\paragraph{The statement.}
Adatoms sit on the flat surface of an isotropic elastic half-space with Young's modulus $E$ and Poisson ratio $\nu$. Each one acts on the surface as an isotropic tangential force dipole of fixed strength $P$. Two adatoms at distance $r$ then have the interaction energy
\begin{equation}
V(r)=\frac{A}{r^{3}},\qquad A=\frac{(1-\nu^{2})P^{2}}{\pi E}.
\label{pair}
\end{equation}
A kinetic Monte Carlo program that drops all pairs with $r>r_c$ omits, in a uniform adatom density $n$ (number per area), the energy
\begin{equation}
W=\frac{2n(1-\nu^{2})P^{2}}{E\,r_c}
\label{tail}
\end{equation}
from the interaction energy felt by each adatom. The comments below derive both expressions and fix what $W$ means for a rate.

\paragraph{On ``force dipole of strength $P$''.}
Take four tangential forces of size $F$ at the ends of a small cross of arm-to-arm length $a$, each pointing outward along its arm. Let $a\to0$ with $P=Fa$ fixed. The pair along $x$ has the force density $F[\delta(x-a/2)-\delta(x+a/2)]\,\delta(y)$, which tends to $-P\,\partial_x\delta(\mathbf r)$. The pair along $y$ behaves in the same way, so the force per area exerted on the half-space is
\begin{equation}
f_i(\mathbf r)=-P\,\partial_i\delta(\mathbf r),\qquad
\int x_i f_j\,d^2r=P\,\delta_{ij},\qquad i,j\in\{x,y\}.
\label{dipole}
\end{equation}
The second relation follows by partial integration. It fixes the convention: $P$ is the moment along one axis, not the sum over both axes. It has the dimension of energy, and $P>0$ means that the adatom pushes the surface apart. No normal forces are included.

\paragraph{On the surface response.}
For a tangential point force on a homogeneous isotropic half-space that is otherwise free of load and at rest at infinity, Cerruti's solution gives the tangential surface displacement $u_i=G_{ij}F_j$ with
\begin{equation}
G_{ij}(\mathbf r)=\frac{1+\nu}{\pi E}\left[(1-\nu)\frac{\delta_{ij}}{r}+\nu\frac{x_ix_j}{r^{3}}\right].
\label{green}
\end{equation}
Repeated indices are summed over $x$ and $y$. Linear superposition of the forces in (\ref{dipole}) gives $u_i=-P\,\partial_jG_{ij}$. The second term in (\ref{green}) drops out away from the origin, because in two dimensions
\begin{equation}
\partial_j\frac{x_ix_j}{r^{3}}=\frac{x_i+2x_i}{r^{3}}-\frac{3x_i r^{2}}{r^{5}}=0 .
\end{equation}
The first term contains $\partial_i(1/r)=-x_i/r^3$, and therefore
\begin{equation}
u_i(\mathbf r)=\frac{(1-\nu^{2})P}{\pi E}\,\frac{x_i}{r^{3}},\qquad r>0 .
\label{disp}
\end{equation}
This cancellation is the reason why Poisson's ratio enters through the single factor $1-\nu^2=(1+\nu)(1-\nu)$. For $P>0$ the displacement points outward, yet its surface divergence is negative:
\begin{equation}
\partial_iu_i=\frac{(1-\nu^{2})P}{\pi E}\left(\frac{2}{r^{3}}-\frac{3}{r^{3}}\right)
=-\frac{(1-\nu^{2})P}{\pi E\,r^{3}} .
\label{div}
\end{equation}
The material around an expanding dipole is thus compressed in its surface area.

\paragraph{On the sign of the interaction.}
The dipole strengths are held fixed while the adatoms move. The energy to be used is then the stored elastic energy plus the potential energy of the loads. By Clapeyron's theorem for a linear elastic body in equilibrium, the stored part is $\frac12\int f_iu_i\,d^2r$. The load part is $-\int f_iu_i\,d^2r$. Their sum is
\begin{equation}
U=-\frac12\int f_iu_i\,d^2r .
\end{equation}
For two adatoms insert $f=f^{(1)}+f^{(2)}$ and $u=u^{(1)}+u^{(2)}$. The terms with equal labels do not depend on the separation, since the surface is homogeneous, and they are dropped. The two mixed terms are equal because $G_{ij}(\mathbf r)=G_{ji}(-\mathbf r)$ in (\ref{green}). With adatom 1 at $\mathbf R$ and adatom 2 at the origin,
\begin{equation}
V=-\int f^{(1)}_iu^{(2)}_i\,d^2r
=P\int u^{(2)}_i\,\partial_i\delta(\mathbf r-\mathbf R)\,d^2r
=-P\,\partial_iu^{(2)}_i(\mathbf R).
\end{equation}
Equation (\ref{div}) turns this into (\ref{pair}). The energy is positive and falls with distance, so equal dipoles repel for either sign of $P$. The mixed part of the stored elastic energy alone is $+\int f^{(1)}_iu^{(2)}_i\,d^2r=-V$. Leaving out the load potential would therefore turn the repulsion into an attraction of the same size.

For unequal strengths $P_1$ and $P_2$ the same steps give $P_1P_2$ in place of $P^2$. For many adatoms the response is linear and the strengths are fixed, so $U$ contains a sum over pairs and no terms that couple three adatoms.

\paragraph{On the integral over the tail.}
Let the mean density of other adatoms around a chosen one be $n$ at all distances beyond $r_c$, on an unbounded surface. A ring of radius $r$ and width $dr$ holds on average $2\pi rn\,dr$ adatoms. The mean omitted energy is
\begin{equation}
W=\int_{r_c}^{\infty}2\pi r\,n\,\frac{A}{r^{3}}\,dr=\frac{2\pi nA}{r_c},
\label{ring}
\end{equation}
which is (\ref{tail}) after insertion of $A$. The density inside $r_c$ does not enter, so correlations between close neighbours leave the result unchanged.

Two consequences can be read from (\ref{ring}). First, replacing the lower limit by $\lambda r_c$ with $\lambda>1$ divides the integral by $\lambda$. Half of the omitted energy thus comes from beyond $2r_c$. Second, comparison with the pair energy at the cut-off gives
\begin{equation}
\frac{W}{V(r_c)}=2\pi n r_c^{2}.
\label{ratio}
\end{equation}
A small $V(r_c)$ is therefore no sufficient test of the truncation: at fixed $n$ the ratio grows as $r_c^2$.

\paragraph{On ``felt by each adatom''.}
$W$ is the sum of the omitted pair energies of one adatom with all others. In the total energy each pair counts once, so the omitted energy per area is
\begin{equation}
w=\frac12\,nW=\frac{n^{2}(1-\nu^{2})P^{2}}{E\,r_c}.
\end{equation}
The share per adatom is $W/2$. The energy to add one more adatom at fixed area is $\partial w/\partial n=W$, because $w$ is quadratic in $n$. A process that places or removes a single adatom thus involves the full $W$.

\paragraph{On what reaches a rate.}
Let a move lead from a minimum with dipole strength $P$ to a saddle with isotropic strength $P_s$, at a lateral distance $d$ from the minimum. The other adatoms stay where they are. Let their mean density be $n$ everywhere beyond $r_c-d$ from the minimum. Every point farther than $r_c$ from the saddle then lies in this uniform region, and the omitted energy at the saddle is $(P_s/P)W$. The mean full barrier minus the mean truncated barrier is
\begin{equation}
\Delta B=\left(\frac{P_s}{P}-1\right)W .
\label{barrier}
\end{equation}
For $P_s=P$ the mean error cancels. For removal through a transition state that exerts no force on the surface, $P_s=0$ and $\Delta B=-W$. With rates proportional to $\exp[-B/(k_BT)]$, an unchanged prefactor and these mean barriers,
\begin{equation}
\frac{k_{\rm truncated}}{k_{\rm full}}=\exp\!\left(\frac{\Delta B}{k_BT}\right).
\label{rate}
\end{equation}
The truncated model is too slow where $0\le P_s<P$ and too fast where $P_s>P$, with $P>0$.

\paragraph{On adding $W$ back as a constant.}
This restores the mean but not the variation from one configuration to another. Suppose that the adatoms beyond $r_c$ are placed independently, as a Poisson process of density $n$. Campbell's theorem then gives the variance of the omitted energy,
\begin{equation}
s^{2}=n\int_{r_c}^{\infty}2\pi r\,\frac{A^{2}}{r^{6}}\,dr=\frac{\pi nA^{2}}{2r_c^{4}},
\qquad
\frac{s}{W}=\frac{1}{\sqrt{8\pi n r_c^{2}}} .
\label{spread}
\end{equation}
The relative spread falls as $1/r_c$, and the spread itself falls as $1/r_c^2$. With the constant included, the remaining root-mean-square error thus decreases one power of $r_c$ faster than the mean error without it.

\paragraph{On the elastic constants of a cubic substrate.}
Equation (\ref{tail}) needs two isotropic constants, while a cubic crystal has three. Choose the isotropic tensor with Lam\'e constants $\lambda_L,\mu$ that has the same two full contractions $C_{iijj}$ and $C_{ijij}$, here summed over three axes. This is the Voigt average. The conditions are
\begin{equation}
9\lambda_L+6\mu=3C_{11}+6C_{12},\qquad
3\lambda_L+12\mu=3C_{11}+6C_{44},
\end{equation}
with the solution
\begin{equation}
\lambda_L=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
From $E=\mu(3\lambda_L+2\mu)/(\lambda_L+\mu)$ and $\nu=\lambda_L/[2(\lambda_L+\mu)]$ one obtains the combination that enters the tail,
\begin{equation}
\frac{E}{1-\nu^{2}}=\frac{4\mu(\lambda_L+\mu)}{\lambda_L+2\mu}.
\end{equation}

\paragraph{Numbers for a model of dilute Ge on Si(001).}
The substrate constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). The Voigt average gives $E=$ 166 GPa, $\nu=$ 0.218 and $E/(1-\nu^2)=$ 174 GPa.

The Ge adatom is represented by an assumed isotropic dipole strength $P=$ 5 eV, and the saddle for a hop by an assumed $P_s=$ 4 eV. The energies below are therefore those of the model. The conditions are $n=$ 0.1 nm$^{-2}$, $r_c=$ 3 nm and $T=$ 800 K.

The pair energy at the cut-off is $V(r_c)=$ 0.271 meV. The omitted tail is
\begin{equation}
W=\frac{2nP^{2}}{r_c}\,\frac{1-\nu^{2}}{E},
\end{equation}
which evaluates to 1.53 meV, or 5.65 times the pair energy at the cut-off. For independently placed adatoms its standard deviation is 0.323 meV.

For the hop, (\ref{barrier}) lowers the full barrier by 0.307 meV relative to the truncated one, and the rate ratio (\ref{rate}) is 0.9956. For removal with $P_s=0$ the ratio is 0.9780. To bring the omitted energy down to a tolerance of 0.5 meV by enlarging the cut-off alone, (\ref{tail}) requires $r_c=$ 9.21 nm.

How large must the cut-off be before the omitted energy is tolerable, and does the pair energy at the cut-off reveal it? The figure shows $W$, its standard deviation $s$ for independently placed adatoms and $V(r_c)$ against $r_c$, with $n=$ 0.1 nm$^{-2}$, $P=$ 5 eV and the elastic constants above held fixed. The pair energy falls below the tolerance of 0.5 meV already at 2.45 nm and the spread at a similar distance, whereas $W$, which falls only as $1/r_c$, reaches it at 9.21 nm.

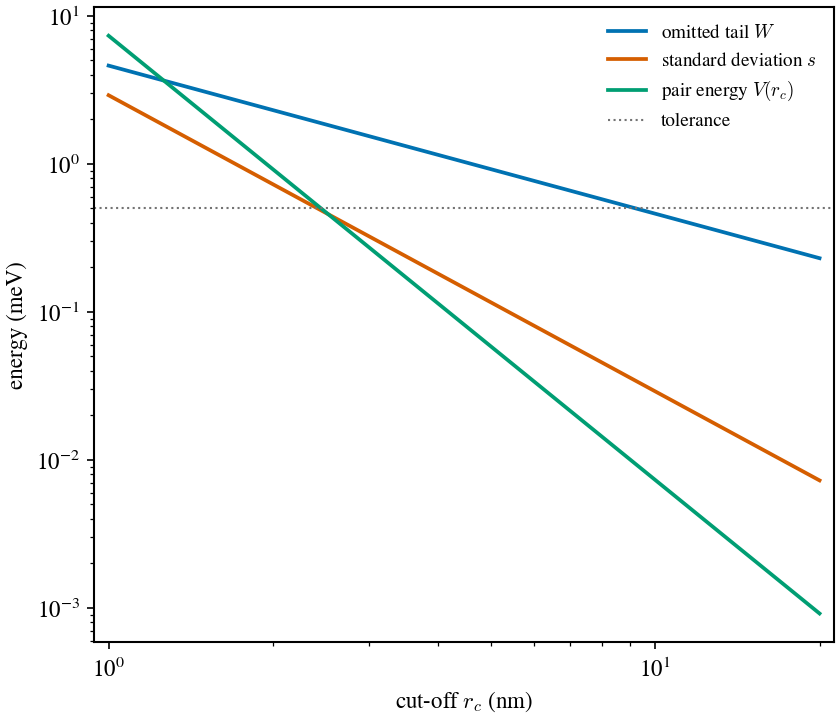

